\section*{The heat kernel with drift and decay, and its steady limit}

\subsection*{Premises and conventions}

I want the concentration $c(\mathbf r,t)$ of a tracer released at a point into a moving carrier, first for a single puff and then for a source that stays on. I take four premises.

\begin{enumerate}
\item The carrier fills all of $\mathbb R^d$, with $d=1,2,3,\dots$, and moves with a constant, uniform velocity $\mathbf v$ that the tracer does not alter.
\item The tracer is carried along and diffuses by Fick's law with a constant coefficient $D>0$, so its flux is $\mathbf j=\mathbf v c-D\nabla c$.
\item The tracer is removed at the rate $c/\tau$ per unit volume, with a constant $\tau>0$. The value $\tau=\infty$ stands for no decay.
\item At each time $c$ is integrable over space, and $c$ and its gradient vanish at infinity.
\end{enumerate}

With a source density $S$, the balance of tracer in any fixed volume gives $\partial_t c+\nabla\cdot\mathbf j=-c/\tau+S$. Since $\mathbf v$ and $D$ are uniform, this is
\begin{equation}
\partial_t c+Lc=S,\qquad L=\mathbf v\cdot\nabla-D\nabla^2+\frac1\tau .
\label{eq:pde}
\end{equation}
I put the $x$ axis along $\mathbf v$ and write $v=|\mathbf v|$ and $r=|\mathbf r|$, so that $\mathbf v\cdot\mathbf r=vx$. Derivatives at a point source are meant in the sense of distributions.

The retarded Green's function $G(\mathbf r,t)$ is the solution for $S=\delta(\mathbf r)\delta(t)$ that vanishes for $t<0$. Integrating \eqref{eq:pde} across $t=0$ shows that $G$ jumps there by $\delta(\mathbf r)$, so I have to solve
\begin{equation}
\partial_t G+LG=0\quad(t>0),\qquad G(\mathbf r,0^+)=\delta(\mathbf r).
\label{eq:ivp}
\end{equation}
The dimension of $G$ is that of an inverse $d$-dimensional volume. By linearity, a puff of amount $N$ released at the origin at $t=0$ gives $c=NG$.

\subsection*{The kernel}

The coefficients of $L$ are constant, so I transform in space, with the convention
\begin{equation}
\hat G(\mathbf q,t)=\int e^{-i\mathbf q\cdot\mathbf r}\,G\,\mathrm d^dr,\qquad
G(\mathbf r,t)=\int e^{i\mathbf q\cdot\mathbf r}\,\hat G\,\frac{\mathrm d^dq}{(2\pi)^d}.
\label{eq:ft}
\end{equation}
The fourth premise removes the boundary terms in an integration by parts, so $\nabla$ becomes $i\mathbf q$ and $\nabla^2$ becomes $-q^2$. The delta function becomes $1$. For each $\mathbf q$, problem \eqref{eq:ivp} is then an ordinary differential equation,
\begin{equation}
\partial_t\hat G=-\Big(Dq^2+i\mathbf q\cdot\mathbf v+\frac1\tau\Big)\hat G,\qquad \hat G(\mathbf q,0^+)=1,
\end{equation}
with the solution
\begin{equation}
\hat G=\exp\Big(-Dq^2t-i\mathbf q\cdot\mathbf v\,t-\frac t\tau\Big).
\label{eq:ghat}
\end{equation}
The difference of two solutions has a transform that obeys the same first-order equation with initial value zero, and hence vanishes. The kernel is therefore unique among the functions that the premises admit.

To invert \eqref{eq:ghat} I introduce the position in the frame of the carrier, $\boldsymbol\xi=\mathbf r-\mathbf vt$. The exponent in the inverse transform is a sum over Cartesian components, so the integral factorises:
\begin{equation}
G=e^{-t/\tau}\prod_{j=1}^d J(\xi_j),\qquad
J(\xi)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{-Dtq^2+iq\xi}\,\mathrm dq .
\label{eq:product}
\end{equation}
For $t>0$ the Gaussian factor allows differentiation under the integral sign. I use $q\,e^{-Dtq^2}=-(2Dt)^{-1}\partial_q e^{-Dtq^2}$ and integrate by parts:
\begin{equation}
J'(\xi)=\frac{i}{2\pi}\int_{-\infty}^{\infty}q\,e^{-Dtq^2+iq\xi}\,\mathrm dq=-\frac{\xi}{2Dt}\,J(\xi).
\end{equation}
The Gaussian integral fixes $J(0)=(2\pi)^{-1}\sqrt{\pi/(Dt)}=(4\pi Dt)^{-1/2}$, and so $J(\xi)=(4\pi Dt)^{-1/2}e^{-\xi^2/(4Dt)}$. Multiplying the $d$ factors in \eqref{eq:product}, I obtain for $t>0$
\begin{equation}
\boxed{\,G(\mathbf r,t)=(4\pi Dt)^{-d/2}\exp\Big(-\frac{|\mathbf r-\mathbf vt|^2}{4Dt}-\frac t\tau\Big).}
\label{eq:kernel}
\end{equation}

Each factor $J$ is a normalised Gaussian of mean zero and variance $2Dt$. With angle brackets for averages over the surviving tracer, this gives
\begin{equation}
\int G\,\mathrm d^dr=e^{-t/\tau},\qquad
\langle\mathbf r\rangle=\mathbf vt,\qquad
\langle\xi_i\xi_j\rangle=2Dt\,\delta_{ij}.
\label{eq:moments}
\end{equation}
Thus decay sets the amount, drift sets the centre and diffusion sets the width. As $t\to0^+$ the amount tends to $1$ while the centre and the width tend to zero, which recovers the initial condition in \eqref{eq:ivp}.

\subsection*{The signal at a fixed point}

For a detector at rest I expand $|\mathbf r-\mathbf vt|^2=r^2-2vxt+v^2t^2$. The cross term contributes $vx/(2D)$ to the exponent, independently of time. The last term contributes $-v^2t/(4D)$, which is linear in $t$ like the decay term. I combine these two by defining an inverse length $\kappa\ge0$:
\begin{equation}
\kappa^2=\frac{v^2}{4D^2}+\frac1{D\tau}.
\label{eq:kappa}
\end{equation}
The kernel then reads
\begin{equation}
G=e^{vx/(2D)}\,(4\pi Dt)^{-d/2}\exp\Big(-\frac{r^2}{4Dt}-D\kappa^2t\Big).
\label{eq:factor}
\end{equation}
All dependence on direction sits in the first factor, which does not contain $t$. Detectors at the same distance from the source therefore record the same time course up to a constant factor. In particular, the signal on the axis upstream is $e^{-vr/D}$ times the signal at the same distance downstream.

To find the peak at $r>0$, I differentiate the logarithm of \eqref{eq:factor} and multiply by the positive quantity $4Dt^2$:
\begin{equation}
4Dt^2\,\partial_t\ln G=r^2-2dDt-4D^2\kappa^2t^2 .
\label{eq:slope}
\end{equation}
The right side equals $r^2$ at $t=0$ and decreases strictly and without bound for $t>0$. It has a single positive zero, at which $G$ passes from rising to falling. I solve the quadratic and rationalise the root, so that the result covers $\kappa=0$ as well:
\begin{equation}
t_{\mathrm p}=\frac{r^2}{D\big(d+\sqrt{d^2+4\kappa^2r^2}\,\big)}.
\label{eq:peak}
\end{equation}
Without drift and decay $\kappa$ vanishes, and the signal peaks at
\begin{equation}
t_{\mathrm p}=\frac{r^2}{2dD}.
\label{eq:peak0}
\end{equation}
The denominator of \eqref{eq:peak} grows with $\kappa$, so both drift and decay bring the peak forward. For $\kappa>0$ I define a second time,
\begin{equation}
t_0=\frac{r}{2D\kappa}=\frac{r}{\sqrt{v^2+4D/\tau}},\qquad
\frac{t_{\mathrm p}}{t_0}=\frac{2\kappa r}{d+\sqrt{d^2+4\kappa^2r^2}}.
\label{eq:t0}
\end{equation}
The ratio is below $1$ and tends to $1$ as $\kappa r\to\infty$. For $v>0$ it follows that $t_{\mathrm p}<t_0\le r/v$: a detector on the axis downstream records its maximum before the centre of the puff reaches it.

\subsection*{The steady limit}

Now let a point source of constant rate $Q>0$ be switched on at $t=0$ in a carrier free of tracer. During $\mathrm dt'$ it releases a puff of amount $Q\,\mathrm dt'$. I add the puffs and use their age as the variable of integration:
\begin{equation}
c(\mathbf r,t)=Q\int_0^tG(\mathbf r,t')\,\mathrm dt',\qquad
g_d(\mathbf r)=\int_0^\infty G(\mathbf r,t)\,\mathrm dt .
\label{eq:duhamel}
\end{equation}
Since $G$ is positive, $c$ rises monotonically, and it tends to $Qg_d$ wherever $g_d$ is finite. The same function gives the time-integrated signal $Ng_d$ of a single puff.

For $\kappa>0$ and $r>0$ I substitute $t=t_0e^u$, with $u$ running over the real line and $\mathrm dt=t\,\mathrm du$. The two terms in the last exponent of \eqref{eq:factor} become symmetric:
\begin{equation}
\frac{r^2}{4Dt}+D\kappa^2t=\frac{\kappa r}{2}\big(e^{-u}+e^{u}\big)=\kappa r\cosh u .
\end{equation}
With $\nu=d/2-1$ the time integral is therefore
\begin{equation}
g_d=e^{vx/(2D)}\,(4\pi D)^{-d/2}\,t_0^{-\nu}\int_{-\infty}^{\infty}e^{-\nu u-\kappa r\cosh u}\,\mathrm du .
\label{eq:uint}
\end{equation}
The odd part of $e^{-\nu u}$ integrates to zero. The even part gives twice the modified Bessel function of the second kind, which for $z>0$ has the representation
\begin{equation}
K_\nu(z)=\int_0^\infty e^{-z\cosh u}\cosh(\nu u)\,\mathrm du=K_{-\nu}(z).
\label{eq:bessel}
\end{equation}
Writing $(4\pi D)^{-d/2}=(4\pi D)^{-1}(4\pi D)^{-\nu}$ and using $4\pi Dt_0=2\pi r/\kappa$, I find
\begin{equation}
g_d(\mathbf r)=\frac{e^{vx/(2D)}}{2\pi D}\Big(\frac{\kappa}{2\pi r}\Big)^{d/2-1}K_{d/2-1}(\kappa r).
\label{eq:gd}
\end{equation}

For $d=3$ I need $K_{1/2}$. In \eqref{eq:bessel} I put $\eta=\sinh(u/2)$, so that $\cosh u=1+2\eta^2$ and $\cosh(u/2)\,\mathrm du=2\,\mathrm d\eta$. What remains is a Gaussian integral:
\begin{equation}
K_{1/2}(z)=2e^{-z}\int_0^\infty e^{-2z\eta^2}\,\mathrm d\eta=\sqrt{\frac{\pi}{2z}}\;e^{-z}.
\end{equation}
In \eqref{eq:gd} the two square roots multiply to $1/(2r)$, which leaves
\begin{equation}
\boxed{\,g_3(\mathbf r)=\frac{1}{4\pi Dr}\exp\Big(\frac{vx}{2D}-\kappa r\Big).}
\label{eq:g3}
\end{equation}
In one and two dimensions the same formula, with $K_{-1/2}=K_{1/2}$, gives
\begin{equation}
g_1=\frac{e^{vx/(2D)-\kappa|x|}}{2D\kappa},\qquad
g_2=\frac{e^{vx/(2D)}}{2\pi D}\,K_0(\kappa r).
\end{equation}

The case $\kappa=0$ needs its own substitution, because $t_0$ is then undefined. With $\sigma=r^2/(4Dt)$,
\begin{equation}
g_d=\frac{r^{2-d}}{4\pi^{d/2}D}\int_0^\infty\sigma^{d/2-2}e^{-\sigma}\,\mathrm d\sigma
=\frac{\Gamma(d/2-1)}{4\pi^{d/2}D\,r^{d-2}}\qquad(d>2).
\label{eq:gzero}
\end{equation}
For $d=3$ this is $1/(4\pi Dr)$, so \eqref{eq:g3} holds for $\kappa=0$ too. For $d\le2$ the integral diverges at $\sigma=0$, that is, at late times. In one and two dimensions a steady state thus requires drift or decay, and either one suffices.

To find the equation that $g_d$ obeys, I integrate \eqref{eq:ivp} over time from $0^+$ to $T$:
\begin{equation}
L\int_0^TG\,\mathrm dt=\delta(\mathbf r)-G(\mathbf r,T).
\end{equation}
By \eqref{eq:kernel} the last term is bounded by $(4\pi DT)^{-d/2}$, so it vanishes uniformly as $T\to\infty$. For $\kappa>0$, equation \eqref{eq:factor} shows that $e^{-vx/(2D)}G$ has the space integral $e^{-D\kappa^2t}$, whose time integral is finite. Hence $g_d$ is integrable over bounded regions, as is the power law \eqref{eq:gzero}. Monotone convergence then lets me pass to the limit in the sense of distributions, and $Lg_d=\delta(\mathbf r)$. The time integral of the kernel is a Green's function of the steady equation.

\subsection*{Shape and build-up of the plume in three dimensions}

For finite $\tau$, integrating the first relation in \eqref{eq:moments} over time gives $\int g_3\,\mathrm d^3r=\tau$. The steady plume holds the amount $Q\tau$, and its removal rate equals the supply $Q$. On the axis, $x=\pm r$, equation \eqref{eq:g3} becomes $e^{-r/\ell_\pm}/(4\pi Dr)$ with $1/\ell_\pm=\kappa\mp v/(2D)$. By \eqref{eq:kappa} the product of these two inverse lengths is $1/(D\tau)$, so
\begin{equation}
\ell_\pm=D\tau\Big(\kappa\pm\frac{v}{2D}\Big)=\sqrt{\frac{v^2\tau^2}{4}+D\tau}\pm\frac{v\tau}{2}.
\label{eq:lengths}
\end{equation}
Without decay $\kappa=v/(2D)$, and the value on the axis downstream is $1/(4\pi Dr)$ whatever the speed of the stream.

The fraction of the steady concentration reached at time $t$ is $F=c/(Qg_3)$. Equations \eqref{eq:factor}, \eqref{eq:duhamel} and \eqref{eq:g3} give its rate of change:
\begin{equation}
\partial_tF=\frac{G}{g_3}=\frac{r}{\sqrt{4\pi Dt^3}}\,e^{-w_-^2},\qquad
w_\pm=\frac{r}{2\sqrt{Dt}}\pm\kappa\sqrt{Dt}.
\label{eq:rate}
\end{equation}
To integrate this I use $w_+^2-w_-^2=2\kappa r$ and $\partial_t(w_++w_-)=-r/(2\sqrt{Dt^3})$. They allow me to write the rate as
\begin{equation}
\partial_tF=-\frac1{\sqrt\pi}\Big(e^{-w_-^2}\,\partial_tw_-+e^{2\kappa r}e^{-w_+^2}\,\partial_tw_+\Big).
\end{equation}
Each term is a derivative of the complementary error function $\operatorname{erfc}w=(2/\sqrt\pi)\int_w^\infty e^{-\eta^2}\,\mathrm d\eta$. As $t\to0^+$ both $w_\pm$ tend to $+\infty$, so the condition $F=0$ sets the constant of integration to zero:
\begin{equation}
F=\tfrac12\Big[\operatorname{erfc}w_-+e^{2\kappa r}\operatorname{erfc}w_+\Big].
\label{eq:F}
\end{equation}
For $\kappa>0$ and $t\to\infty$ the first error function tends to $2$ and the second to zero. For $\kappa=0$ both tend to $1$. In either case $F\to1$, which confirms the prefactor of \eqref{eq:g3} by a second route.

\subsection*{A carbon dioxide puff in a nitrogen stream}

I model a CO$_2$ tracer in an unbounded, uniform, laminar nitrogen purge stream by the four premises with $d=3$. The stream moves at $v$ = 1 cm/s, and a detector sits on the axis $r$ = 3 cm downstream of a point nozzle. I assume a diffusion coefficient $D$ = 0.2 cm$^2$/s and a model sink, uniform in space, with an assumed time constant $\tau$ = 10 s. The results below belong to this model.

I treat the gas as ideal, at uniform temperature and pressure, with total number density $n$. A puff that occupies the volume $V$ as pure CO$_2$ under these conditions contains $N=nV$ molecules, so its mole fraction in the stream is $c/n=VG$. Likewise a continuous feed of volume rate $\dot V$ gives the steady mole fraction $\dot Vg_3$. I take $V$ = 1 mm$^3$ and $\dot V$ = 1 mm$^3$/s.

Equation \eqref{eq:kappa} gives $\kappa$ = 2.60 cm$^{-1}$. By \eqref{eq:peak} the puff signal peaks at $t_{\mathrm p}$ = 2.38 s, ahead of $t_0$ = 2.89 s and of the arrival of the centre at $r/v$ = 3 s. In still gas without the sink, \eqref{eq:peak0} puts the peak at 7.50 s. Evaluating \eqref{eq:kernel} at $t_{\mathrm p}$, I get a peak mole fraction of 44.0 parts per million.

The mole fraction $VG$ at the detector is plotted against time for $r$ = 3 cm and $D$ = 0.2 cm$^2$/s, in the stream with and without the sink and in still gas without it. Diffusion alone gives a broad maximum of only 2.7 parts per million, whereas drift at $v$ = 1 cm/s produces a much taller, narrower pulse that peaks before the centre of the puff arrives at $r/v$. The sink, with $\tau$ = 10 s, lowers this pulse and brings its maximum slightly further forward, to the marked time $t_{\mathrm p}$.

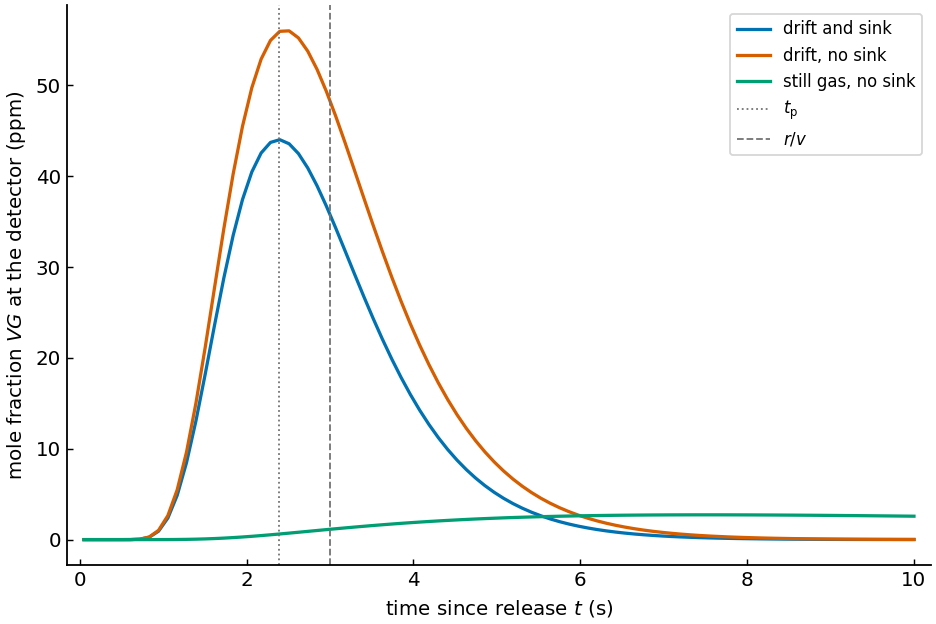

For the continuous feed, \eqref{eq:lengths} gives decay lengths of $\ell_+$ = 10.2 cm downstream and $\ell_-$ = 0.196 cm upstream. The sink lowers the steady value at the detector by the factor $e^{-r/\ell_+}$ = 0.745, and \eqref{eq:g3} gives $g_3$ = 0.0988 s/cm$^3$. The steady mole fraction there is 98.8 parts per million, and by \eqref{eq:F} the detector reaches the fraction 0.99 of it 6.07 s after the feed is switched on.